Dear colleague,

Your aluminium contact on n-type silicon has a donor density of 10¹⁶ cm⁻³ and a barrier $\phi_B$ of 0.7 V at 300 K. How does its specific contact resistivity $\rho_c$ respond to each of these changes, made one at a time?

- **A.** The barrier is lowered to 0.6 V.
- **B.** The contact is heated to 350 K.
- **C.** The contact is cooled to 250 K.
- **D.** The donor density is raised tenfold, to 10¹⁷ cm⁻³.

Before you calculate, decide the sign of each effect, and whether A or B is the stronger.

## The result to reason with

I take the current to be carried by thermionic emission over the barrier, without tunnelling or series resistance. Here $q>0$ is the elementary charge, $\phi_B$ is measured in volts from the Fermi level to the top of the barrier at zero bias, and $V>0$ means that the metal is positive. Then

$$J = J_0\left[e^{qV/kT}-1\right],\qquad J_0 = A^*T^2e^{-q\phi_B/kT}.$$

At $V=0$ equal currents $J_0$ cross in both directions. The slope there is $dJ/dV = qJ_0/kT$, so

$$\rho_c=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}=\frac{kT/q}{J_0}=\frac{k}{qA^*T}\,e^{q\phi_B/kT}.$$

The contact resistivity is the thermal voltage divided by the one-way current density. If the barrier itself shifts with bias, this still holds with the zero-bias barrier: the derivative of $J_0$ is multiplied by the bracket, which vanishes at $V=0$.

In B and C, I hold $\phi_B$ and the Richardson constant $A^*$ fixed as the temperature changes.

## Prediction by reasoning

**A: down.** A lower barrier lets more electrons across, while the thermal voltage stays the same. The barrier falls by 0.1 V, which is 3.87 thermal voltages, and $\rho_c$ falls by the exponential of that number.

**B: down, and slightly more than in A.** The exponential depends on $\phi_B/T$ alone. This ratio is the same for 0.7 V at 350 K as for 0.6 V at 300 K, so A and B have the same Boltzmann factor. What remains is the prefactor $1/T$, which makes $\rho_c$ in B smaller than in A by the factor 0.857. Heating raises the thermal voltage in proportion to $T$, but the factor $T^2$ in $J_0$ outweighs it.

**C: up, by a larger factor than B brings it down.** The logarithmic slope is

$$\frac{d\ln\rho_c}{dT}=-\frac1T\left(1+\frac{q\phi_B}{kT}\right).$$

At 300 K its magnitude is 0.0936 per kelvin. Extended over 50 K, this slope would give a factor of 108 in either direction. The second derivative, $1/T^2+2q\phi_B/(kT^3)$, is positive, so the curve of $\ln\rho_c$ against $T$ lies above its tangent. Heating must therefore reduce $\rho_c$ by less than the tangent factor, and cooling must increase it by more.

**D: down, through the image force.** Let $\psi$ be the band bending in volts and $\phi_0$ the barrier before image-force lowering. For fully ionised donors and a nondegenerate semiconductor,

$$\psi=\phi_0-\frac{kT}{q}\ln\frac{N_C}{N_D},$$

where $N_C$ is the effective density of states of the conduction band. The electron density at the top of the unlowered barrier is then

$$N_De^{-q\psi/kT}=N_Ce^{-q\phi_0/kT}.$$

More donors supply more electrons, but they also increase the band bending, and the two effects cancel. Doping enters through the barrier lowering $\Delta\phi$ in $\phi_B=\phi_0-\Delta\phi$. A higher doping gives a stronger field at the interface, a larger $\Delta\phi$ and a smaller $\rho_c$.

## The size of the doping effect

In the depletion approximation the field at the interface is $E_m=\sqrt{2qN_D\psi/\varepsilon}$. I treat this field as uniform near the interface and use the same permittivity $\varepsilon$ for the image force. The electron's potential energy at distance $x$ from the metal is

$$U(x)=q\phi_0-qE_mx-\frac{q^2}{16\pi\varepsilon x}.$$

Setting $dU/dx=0$ puts the maximum at $x_m=\sqrt{q/(16\pi\varepsilon E_m)}$. The two lowering terms are equal there, and their sum gives

$$\Delta\phi=2E_mx_m=\sqrt{\frac{qE_m}{4\pi\varepsilon}}=\left(\frac{q^3N_D\psi}{8\pi^2\varepsilon^3}\right)^{1/4}.$$

For the numbers I use the relative permittivity 11.7 of silicon at 300 K (compiled value, Ioffe Institute) and an assumed band bending of 0.5 V at the original doping. With $\phi_0$ fixed, the tenfold doping adds $(kT/q)\ln 10$ to $\psi$, which becomes 0.560 V.

| Donor density (cm⁻³) | $E_m$ (V/cm) | $\Delta\phi$ (mV) |
|---|---:|---:|
| 10¹⁶ | 3.93 × 10⁴ | 22.0 |
| 10¹⁷ | 1.32 × 10⁵ | 40.2 |

The stated barrier of 0.7 V already contains the first lowering. The change in doping therefore takes off the difference, 18.2 mV. This is less than one thermal voltage, 25.9 mV, so $\rho_c$ falls by less than a factor $e$.

## Calculation of all four changes

For absolute values I take an assumed Richardson constant of 110 A cm⁻² K⁻². The original contact then has $J_0$ = 1.72 × 10⁻⁵ A/cm² and $\rho_c$ = 1500 Ω cm². In the table, the ratio compares the changed contact with the original one.

| Change | Ratio of $\rho_c$ | New $\rho_c$ (Ω cm²) |
|---|---:|---:|
| A: barrier 0.6 V | 0.0209 | 31.4 |
| B: temperature 350 K | 0.0179 | 26.9 |
| C: temperature 250 K | 270 | 4.05 × 10⁵ |
| D: donor density 10¹⁷ cm⁻³ | 0.494 | 741 |

The last column belongs to the model with the assumed $A^*$. The ratios do not contain $A^*$, though the ratio for D depends on the assumed band bending.

All four signs agree with the reasoning. B beats A by the predicted prefactor. Heating divides $\rho_c$ by 55.8, cooling multiplies it by 270, and the tangent factor 108 lies between them.

The ratio of $\rho_c$ to its value at 300 K is plotted on a logarithmic scale against temperature, with $\phi_B$ fixed at 0.7 V and $A^*$ held constant, together with the tangent at 300 K. The curve lies above the tangent on both sides, so cooling to 250 K raises $\rho_c$ by a larger factor than heating to 350 K lowers it.

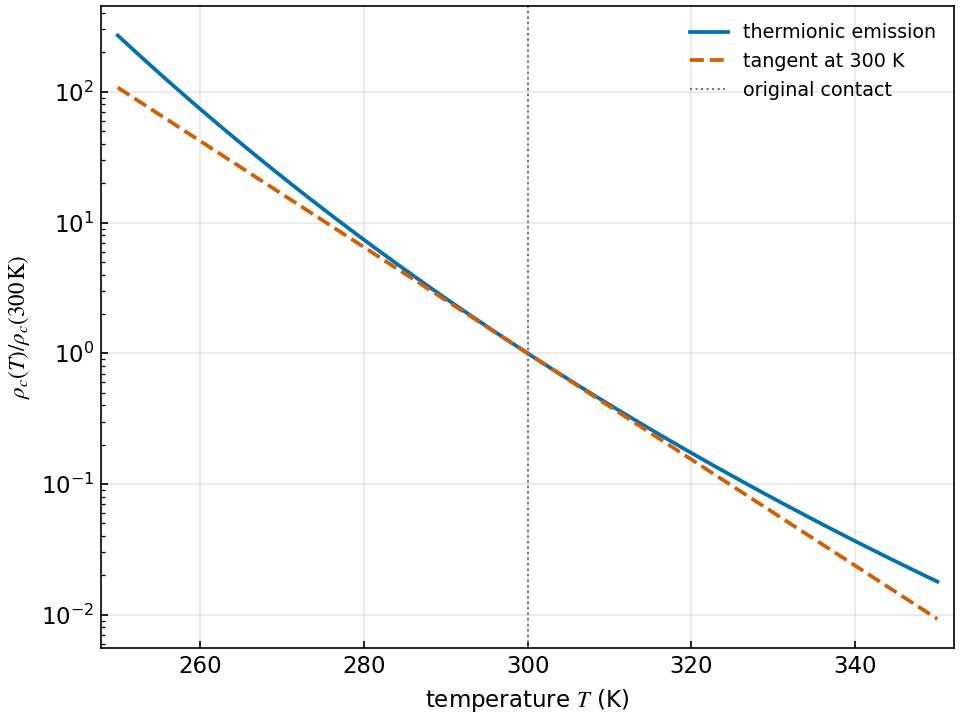

## Temperature dependence in this model

Multiplying $\rho_c$ by $T$ removes the prefactor's temperature dependence:

$$\ln(\rho_cT)=\ln\frac{k}{qA^*}+\frac{q\phi_B}{k}\frac1T,$$

where the logarithms refer to numerical values in one fixed set of units. Plotted against $1/T$, the original contact and changes B and C lie on one straight line of slope 8120 K. Change A lowers the slope to 6960 K.

If you plot $\ln\rho_c$ instead, the local slope is $q\phi_B/k+T$. Read as a barrier, it comes out too high by $kT/q$, which is 25.9 mV at 300 K. So multiply by $T$ before you fit the line.